# Dill parameters and quantum yield from the transmittance of a resist film

An acid generator in a photoresist film decomposes as it absorbs light, and the transmittance of the film changes with dose. This guide derives the three Dill parameters $A$, $B$ and $C$ from that change and then connects $C$ with the quantum yield. At each **Pause**, write down your prediction before reading on.

## 1. Premises and conventions

The film fills $0\le z\le d$. Light of vacuum wavelength $\lambda$ enters at $z=0$ and travels along $+z$.

1. The substrate is index-matched to the film, so no light returns from $z=d$. The refractive index of the film stays constant during exposure.
2. $I(z,t)$ is the irradiance inside the film, and $I_0(t)=I(0,t)$ is its value just inside the entrance face. The dose is $E=\int_0^t I_0\,dt'$, also counted just inside that face.
3. The internal transmittance is $T=I(d,t)/I_0(t)$. Reflection at the entrance face is therefore not part of $T$.
4. The acid generator has the uniform initial number density $N_0$ and the absorption cross section $\sigma>0$. Molecules and products stay in place.
5. The products of one decomposed molecule have the total cross section $\sigma_p\ge 0$ and undergo no further photochemistry. The rest of the film has the constant absorption coefficient $\alpha_r\ge 0$.
6. Absorption is a one-photon process. The quantum yield $\Phi>0$ is the number of generator molecules decomposed per photon absorbed by the generator. Photons absorbed elsewhere decompose none, and there is no other loss of generator.

All absorption coefficients are Napierian: they belong to $e^{-\alpha z}$, not to a power of ten.

## 2. From molecules to the Dill equations

Let $N(z,t)$ be the density of intact generator and $M=N/N_0$ its remaining fraction, with $M=1$ before exposure.

**Pause.** Which terms make up the absorption coefficient when a fraction $1-M$ has decomposed?

Intact molecules, products and the rest of the film each contribute:

$$\alpha=N_0M\sigma+N_0(1-M)\sigma_p+\alpha_r .$$

Collecting the terms with $M$ gives

$$\alpha=AM+B,\qquad A=N_0(\sigma-\sigma_p),\qquad B=N_0\sigma_p+\alpha_r .$$

So $A$ is the part of the absorption that exposure removes, and $B$ is the part that remains. If the products absorb more strongly than the generator, $A$ is negative.

Next comes the decomposition rate. One photon carries the energy $hc/\lambda$, so the photon flux is $I\lambda/(hc)$. An intact molecule absorbs $\sigma I\lambda/(hc)$ photons per unit time, and each absorbed photon decomposes $\Phi$ molecules on average. Hence

$$\frac{\partial M}{\partial t}=-C\,I\,M,\qquad C=\frac{\Phi\sigma\lambda}{hc}.$$

Now use dose in place of time. With the relative irradiance $u=I/I_0$ and $dE=I_0\,dt$, the two equations become

$$\frac{\partial u}{\partial z}=-(AM+B)\,u,\qquad \frac{\partial M}{\partial E}=-C\,u\,M,$$

with $u(0,E)=1$ and $M(z,0)=1$. The irradiance $I_0$ has dropped out, so under these premises $T$ depends on the dose and not on how quickly it is delivered.

Integrating the first equation through the film gives the relation on which the rest is built:

$$\ln T(E)=-Bd-A\int_0^d M(z,E)\,dz .$$

## 3. The two end points give $A$ and $B$

**Pause.** What are $T(0)$ and the limit $T(\infty)$ at large dose?

At zero dose $M=1$ throughout, so

$$T(0)=e^{-(A+B)d}.$$

For large dose we must show that $M$ vanishes at every depth, including the back of the film. Since $0\le M\le1$, the coefficient $AM+B$ lies between $B$ and $A+B$. Call the larger of these $\alpha_m$. Then $u\ge e^{-\alpha_m d}$ everywhere, and the rate equation gives

$$M(z,E)=\exp\!\left(-C\int_0^E u\,dE'\right)\le \exp\!\left(-C E\,e^{-\alpha_m d}\right).$$

The right-hand side tends to zero as $E\to\infty$ and does not depend on $z$. The integral of $M$ therefore vanishes too, and

$$T(\infty)=e^{-Bd}.$$

Taking logarithms of $T(\infty)$ and of the ratio $T(\infty)/T(0)=e^{Ad}$ yields

$$\boxed{B=-\frac1d\ln T(\infty),\qquad A=\frac1d\ln\frac{T(\infty)}{T(0)}}$$

## 4. The initial slope gives $C$

**Pause.** At the start of exposure, does the generator decompose equally fast at the front and at the back?

It does not: the back receives less light. At $E=0$ we have $M=1$ and $u=e^{-(A+B)z}$, so

$$\left.\frac{\partial M}{\partial E}\right|_{0}=-C\,e^{-(A+B)z}.$$

Differentiate the relation for $\ln T$ with respect to $E$. The derivative may be taken under the integral because $\partial M/\partial E=-CuM$ is continuous and bounded in the film:

$$\frac1T\frac{dT}{dE}=-A\int_0^d\frac{\partial M}{\partial E}\,dz=AC\int_0^d uM\,dz .$$

At zero dose the last integral is

$$\int_0^d e^{-(A+B)z}\,dz=\frac{1-e^{-(A+B)d}}{A+B}=\frac{1-T(0)}{A+B}.$$

The initial slope is therefore

$$\left.\frac{dT}{dE}\right|_{0}=\frac{A\,C\,T(0)\,[1-T(0)]}{A+B}.$$

For $A\ne0$ this can be solved for $C$:

$$\boxed{C=\frac{A+B}{A\,T(0)\,[1-T(0)]}\left.\frac{dT}{dE}\right|_{0}}$$

**Pause.** What happens to this formula when $A$ is negative, and when $A=0$?

For negative $A$ the film darkens, the slope is negative as well, and $C$ stays positive. For $A=0$ the relation for $\ln T$ shows that $T$ does not change at all. Its slope then carries no information about $C$.

One conversion follows from the dose convention. If a meter gives the dose $E_{\rm inc}$ incident from outside, and the entrance face has the constant reflectance $R$, then $E=(1-R)E_{\rm inc}$. The slope needed in the formula is

$$\frac{dT}{dE}=\frac{1}{1-R}\,\frac{dT}{dE_{\rm inc}}.$$

## 5. A check on a solved case

Set $B=0$ and take $A>0$. The Dill equations then have the closed solution

$$u=\frac{1}{1+(e^{Az}-1)e^{-CE}},\qquad M=e^{Az-CE}\,u .$$

Substitution confirms both differential equations, and the conditions $u(0,E)=1$ and $M(z,0)=1$ hold.

**Pause.** What should the initial slope of $T(E)=u(d,E)$ be?

Direct differentiation gives

$$\left.\frac{dT}{dE}\right|_0=C\,\frac{e^{Ad}-1}{e^{2Ad}}=C\,T(0)\,[1-T(0)],$$

where $T(0)=e^{-Ad}$. The general slope formula reduces to the same expression when $B=0$. The solution also gives $T\to1$ at large dose, as $e^{-Bd}$ requires.

The transmittance rises above its initial tangent, steepens and then levels off towards $T(\infty)=1$, plotted here against $CE$ for $B=0$ and $Ad=2$. Over the plotted range, a straight line from the starting point to any later point of the curve is steeper than the tangent. Using its slope in place of the initial one would therefore make $C$ too large.

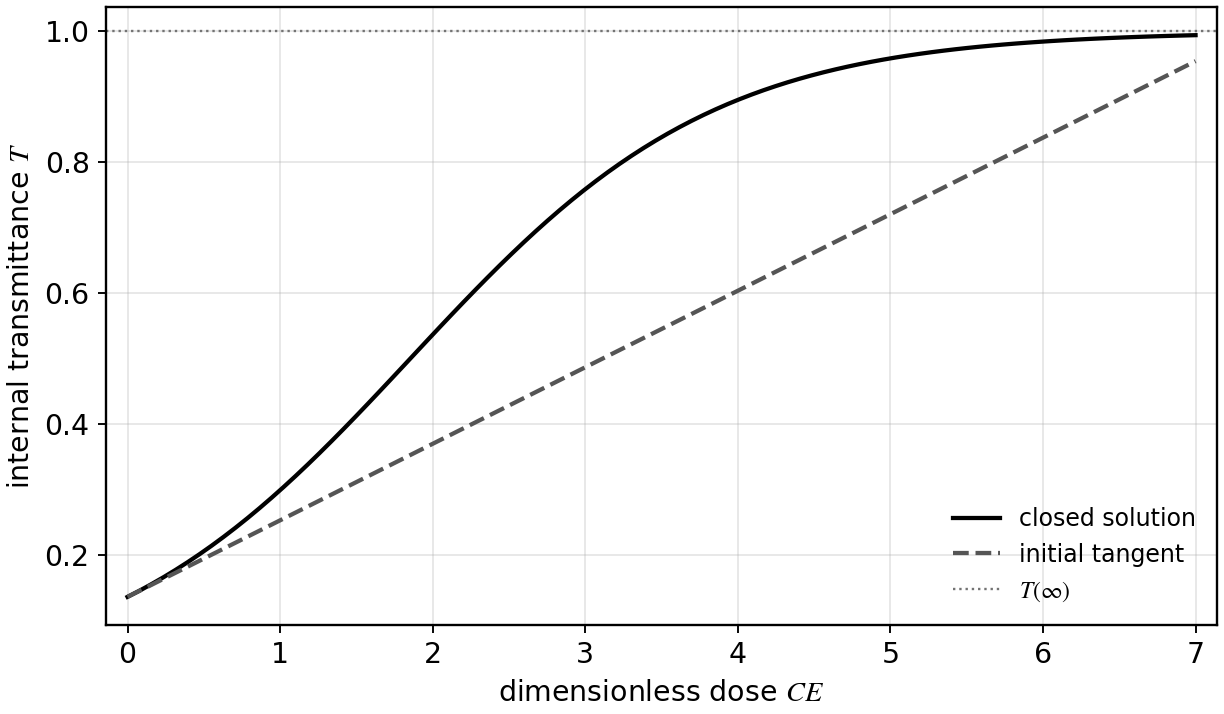

## 6. From $C$ to the quantum yield

Absorption strength is often stated as a molar decadic coefficient $\epsilon$, defined for a molar concentration $c_m$ by the attenuation $10^{-\epsilon c_m z}$. The same attenuation in terms of the cross section is $e^{-\sigma N z}$ with $N=N_Ac_m$. Equating the exponents, with $10=e^{\ln 10}$, gives

$$\sigma=\frac{\ln(10)\,\epsilon}{N_A}.$$

Inserting this in the rate constant of Section 2 yields

$$\boxed{C=\frac{\Phi\sigma\lambda}{hc}=\frac{\ln(10)\,\Phi\,\epsilon\,\lambda}{N_A\,hc}}$$

**Pause.** Do $A$, $B$ and $C$ together determine $\Phi$?

They do not. Choose any number $k>1$, multiply $\sigma$ and $\sigma_p$ by $k$, and divide $N_0$ and $\Phi$ by $k$. The products $N_0\sigma$, $N_0\sigma_p$ and $\Phi\sigma$ are unchanged, so $A$, $B$ and $C$ are unchanged, while $\Phi$ is different. A separate value of $\epsilon$ removes this freedom:

$$\Phi=\frac{C\,hc}{\lambda\sigma}=\frac{C\,N_A\,hc}{\ln(10)\,\epsilon\,\lambda}.$$

The coefficient $\epsilon$ here is that of the intact generator, at the exposure wavelength and in the film.

## 7. Numerical illustration: a triphenylsulfonium acid generator at 193 nm

Consider a model film containing a triphenylsulfonium acid generator. The film is 200 nm thick and obeys the premises above. The exercise sets these readings:

| Quantity | Set value |
|---|---|
| $T(0)$ | 0.79 |
| $T(\infty)$ | 0.84 |
| $dT/dE$ at $E=0$ | 0.0013 cm²/mJ |

The molar decadic coefficient of the intact generator is assumed to be 2 × 10⁷ cm²/mol.

**Pause.** The transmittance rises with dose. Which sign must $A$ have?

It must be positive, and the end points give

- $A=$ 0.307 µm⁻¹,
- $B=$ 0.872 µm⁻¹,
- $A+B=$ 1.18 µm⁻¹.

The factor multiplying the slope is

$$\frac{A+B}{A\,T(0)\,[1-T(0)]}=$$ 23.2.

Hence $C=$ 0.0301 cm²/mJ, which is the same as 30.1 cm²/J.

For the microscopic step, the assumed coefficient corresponds to $\sigma=$ 7.65 × 10⁻¹⁷ cm², and the photon energy is $hc/\lambda=$ 1.03 × 10⁻¹⁸ J. The quantum yield of the model generator is then

$$\Phi=\frac{C\,hc}{\lambda\sigma}=$$ 0.405.

**Pause.** What dose just inside the entrance face reduces the intact fraction there to $1/e$?

At $z=0$ the relative irradiance is $u=1$, so $M(0,E)=e^{-CE}$. The required dose is $1/C=$ 33.2 mJ/cm². Deeper in this film $u<1$, so the same dose leaves a larger fraction of the generator intact.